\paragraph{What activation and deactivation mean.}
The Lindemann--Hinshelwood fall-off describes a precursor that is dilute in an ideal bath gas M at temperature $T$. Each precursor molecule collides at the frequency $\omega=Z[\mathrm M]$, with $Z$ independent of its internal energy. Collisions are taken to be strong: each leaves the molecule in level $i$ with the Boltzmann probability $f_i$, whatever level it came from. A level is called energised if it decays irreversibly to products, at a rate $k_i>0$; these rates are taken to be bounded. With $N$ the total precursor concentration and $N_i$ the part in level $i$,
\begin{equation}
\frac{dN_i}{dt}=\omega f_iN-(\omega+k_i)N_i .
\end{equation}
Sums below run over the energised levels, whose equilibrium fraction $P=\sum_i f_i$ is taken to be much less than one. In the steady state $N_i=\omega f_iN/(\omega+k_i)$, and $-dN/dt=\sum_i k_iN_i=k_{\mathrm{uni}}N$ gives
\begin{equation}
k_{\mathrm{uni}}=\sum_i f_i\,\phi(k_i),\qquad \phi(k)=\frac{\omega k}{\omega+k}.
\label{eq:sum}
\end{equation}
Since $\phi<\omega$, we have $k_{\mathrm{uni}}<P\omega$. The discarded derivative, of size $k_{\mathrm{uni}}N_i$, is therefore less than the fraction $P$ of the loss term that was kept.

\paragraph{Where ``one energised species'' enters.}
Write $\langle X\rangle=P^{-1}\sum_i f_iX_i$ and $\bar k=\langle k\rangle$, so that $k_{\mathrm{uni}}=P\langle\phi(k)\rangle$. For $\omega\to\infty$ the function $\phi$ tends to $k$, and for $\omega\to0$ the ratio $\phi/\omega$ tends to one. The limits of $k_{\mathrm{uni}}$ are thus $k_\infty$ and $k_0[\mathrm M]$, with
\begin{equation}
k_\infty=P\bar k,\qquad k_0=ZP .
\end{equation}
The assumption of one energised species is that all $k_i$ equal $\bar k$. It replaces $\langle\phi(k)\rangle$ by $\phi(\bar k)$ and turns Eq.~\eqref{eq:sum} into the Lindemann--Hinshelwood result
\begin{equation}
k_{\mathrm L}=P\phi(\bar k)=\frac{k_\infty k_0[\mathrm M]}{k_\infty+k_0[\mathrm M]}=k_\infty\frac{y}{1+y},\qquad y=\frac{\omega}{\bar k}=\frac{k_0[\mathrm M]}{k_\infty}.
\label{eq:lh}
\end{equation}
Half of $k_\infty$ is reached at $y=1$, that is at $[\mathrm M]=k_\infty/k_0$. The two limits were obtained without the assumption, so agreement with both does not test it. We now drop it, keeping strong collisions and the steady state, and compare at equal $k_0$ and $k_\infty$.

\paragraph{The correction has a definite sign.}
Putting $\phi=\omega-\omega^2/(\omega+k)$ and expanding about $\bar k$ with the remainder retained gives the identity
\begin{equation}
\phi(k)=\phi(\bar k)+\frac{\omega^2(k-\bar k)}{(\omega+\bar k)^2}-\frac{\omega^2(k-\bar k)^2}{(\omega+\bar k)^2(\omega+k)} .
\end{equation}
The linear term averages to zero. Dividing the average by $\phi(\bar k)$ leaves
\begin{equation}
k_{\mathrm{uni}}=k_{\mathrm L}(1-\delta),\qquad
\delta=\frac{\omega}{\bar k(\omega+\bar k)}\left\langle\frac{(k-\bar k)^2}{\omega+k}\right\rangle .
\label{eq:delta}
\end{equation}
Any spread of decay rates makes $\delta$ positive, so Eq.~\eqref{eq:lh} is an upper bound on $k_{\mathrm{uni}}$. Because $k_{\mathrm{uni}}$ rises with $\omega$, it then reaches $k_\infty/2$ at a concentration above $k_\infty/k_0$.

\paragraph{The first correction is a variance.}
To lowest order in $k-\bar k$, the denominator $\omega+k$ inside the average becomes $\omega+\bar k$, and $\delta$ becomes
\begin{equation}
\delta_1=v\,\frac{y}{(1+y)^2},\qquad v=\frac{\langle(k-\bar k)^2\rangle}{\bar k^2}.
\label{eq:first}
\end{equation}
This vanishes at both ends of the fall-off and has its maximum, $v/4$, at $y=1$. For a narrow distribution, $|k_i-\bar k|\ll\bar k$, put $y=1+u$ with $u$ small. Then $k_{\mathrm{uni}}/k_\infty\simeq\frac12(1+u/2-v/4)$, and the half point moves to
\begin{equation}
[\mathrm M]_{1/2}\simeq\frac{k_\infty}{k_0}\left(1+\frac v2\right).
\end{equation}

\paragraph{When the variance suffices.}
The ratio $\delta/\delta_1$ is the mean of $(\omega+\bar k)/(\omega+k)$ with weights proportional to $f_i(k_i-\bar k)^2$. This function of $k$ is convex and decreasing. Jensen's inequality bounds its mean from below, and its value at the smallest decay rate $k_{\min}$ bounds it from above:
\begin{equation}
\frac{\omega+\bar k}{\omega+k_*}\le\frac{\delta}{\delta_1}\le\frac{\omega+\bar k}{\omega+k_{\min}},\qquad
k_*=\frac{\langle k(k-\bar k)^2\rangle}{\langle(k-\bar k)^2\rangle}.
\label{eq:bounds}
\end{equation}
Hence $\delta\simeq\delta_1$ when $k_*$ and $k_{\min}$ both differ from $\bar k$ by much less than $\omega+\bar k$. A narrow distribution meets this condition at any pressure, and a broad one meets it at sufficiently high pressure.

\paragraph{A model for the spread.}
Represent the molecule by $s$ harmonic oscillators with a common quantum $\epsilon$ (the quantum Kassel model), and let $i$ count the quanta. The degeneracy and the Boltzmann probability of level $i$ are
\begin{equation}
g_i=\binom{i+s-1}{s-1},\qquad f_i=(1-q)^sq^ig_i,\qquad q=e^{-\epsilon/k_{\mathrm B}T}.
\end{equation}
Assume that all states of a level are equally likely, and that the molecule decays at the rate $\nu$ while one chosen oscillator holds at least $m$ quanta. Setting these $m$ quanta aside leaves $g_{i-m}$ ways to place the rest, so
\begin{equation}
k_i=\nu\,\frac{g_{i-m}}{g_i}\quad(i\ge m),\qquad k_\infty=\sum_{i\ge m}f_ik_i=\nu q^m .
\end{equation}
The second result follows from $f_ik_i=\nu q^mf_{i-m}$ and the normalisation of the Boltzmann distribution. Successive rates have the ratio
\begin{equation}
\frac{k_{i+1}}{k_i}=1+\frac{m(s-1)}{(i+1-m)(i+s)},
\end{equation}
so for $s>1$ they increase with $i$, and $k_{\min}=k_m$.

\paragraph{Numbers for Si$_2$H$_6$ in N$_2$.}
Take $p=10$~Torr and $T=900$~K, with molecular masses of $62$ and $28$~amu and reduced mass $\mu$. The assumed model parameters are $s=18$, the number of vibrations of a nonlinear molecule of eight atoms; $\epsilon=0.1$~eV; $m=22$, which sets a threshold of $2.2$~eV; $\nu=5 \times 10^{15}$~s$^{-1}$; and a hard-sphere collision diameter $d=0.4$~nm. The results that follow belong to this model of disilane. Kinetic theory gives
\begin{equation}
Z=\pi d^2\sqrt{\frac{8k_{\mathrm B}T}{\pi\mu}},\qquad [\mathrm M]=\frac{p}{k_{\mathrm B}T},
\end{equation}
and so $\omega=5.36 \times 10^{7}$~s$^{-1}$. With the sums carried to $i=m+60$, the energised fraction is $P=1.40 \times 10^{-4}$, which meets the premise $P\ll1$. Further, $k_\infty=2400$~s$^{-1}$ and $\bar k=1.71 \times 10^{7}$~s$^{-1}$. Thus $y=3.14$, and one energised species would give $k_{\mathrm L}=0.758\,k_\infty$.

\paragraph{How large the correction is.}
The relative variance is $v=276$, and Eq.~\eqref{eq:first} gives $\delta_1=50.5$. This exceeds one and, used alone, would make the rate negative. The condition drawn from Eq.~\eqref{eq:bounds} is not met: $k_*=6.33 \times 10^{10}$~s$^{-1}$ is more than a hundred times $\omega+\bar k$, and $\omega$ would reach $k_*$ at $1.2 \times 10^{4}$~Torr. At $10$~Torr the denominator in Eq.~\eqref{eq:delta} must therefore be kept, which gives
\begin{equation}
\delta=0.733,\qquad k_{\mathrm{uni}}=0.202\,k_\infty=485\ \mathrm{s}^{-1}.
\end{equation}
The single-species formula overestimates the model's decomposition rate by a factor of $3.8$.

\paragraph{Which levels cause it.}
The steady state holds level $i$ at the fraction $\omega/(\omega+k_i)$ of its equilibrium population. Here $k_i$ exceeds $\omega$ from $i=m+4$ upwards, so these levels are more than half depleted. At equilibrium they contain $4.5$\% of the energised molecules but supply $87$\% of $k_\infty$. Equation~\eqref{eq:lh} gives them the same surviving fraction, $y/(1+y)$, as the slower levels, and so misses most of their depletion.

\paragraph{What changes for the reactor.}
Equation~\eqref{eq:lh} puts the half point at $3.19$~Torr, whereas solving Eq.~\eqref{eq:sum} for $k_{\mathrm{uni}}=k_\infty/2$ puts it at $124$~Torr. A reactor at $10$~Torr lies above the first and below the second. Differentiating Eq.~\eqref{eq:sum} at fixed temperature gives the sensitivity to pressure,
\begin{equation}
\frac{\partial\ln k_{\mathrm{uni}}}{\partial\ln p}=\frac{\langle k^2/(\omega+k)^2\rangle}{\langle k/(\omega+k)\rangle}.
\end{equation}
For one species this reduces to $1/(1+y)=0.24$; with the spread of rates it is $0.44$. A small relative change of pressure therefore changes the model's rate coefficient, in relative terms, $1.8$ times as much as the single-species formula predicts.

A wide gap opens in the middle of the fall-off between $k_{\mathrm{uni}}$ and $k_{\mathrm L}$, plotted in units of $k_\infty$ against pressure for the disilane model at $T=900$~K. The two curves share their low- and high-pressure limits, but $k_{\mathrm{uni}}$ lies below $k_{\mathrm L}$ throughout and bends over far more gradually. It therefore crosses $k_\infty/2$ only at $124$~Torr, against $3.19$~Torr for one energised species.

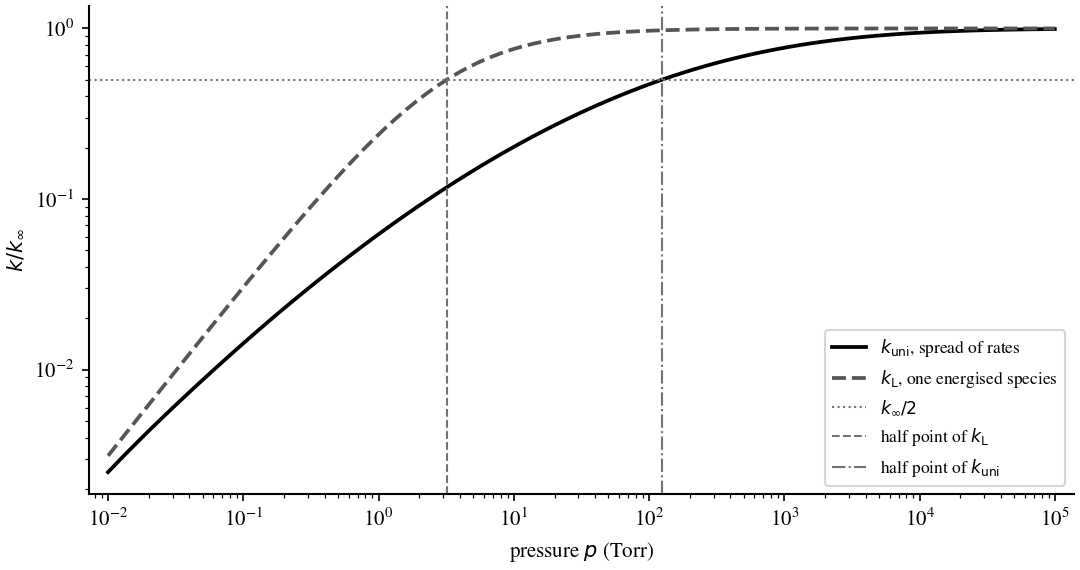

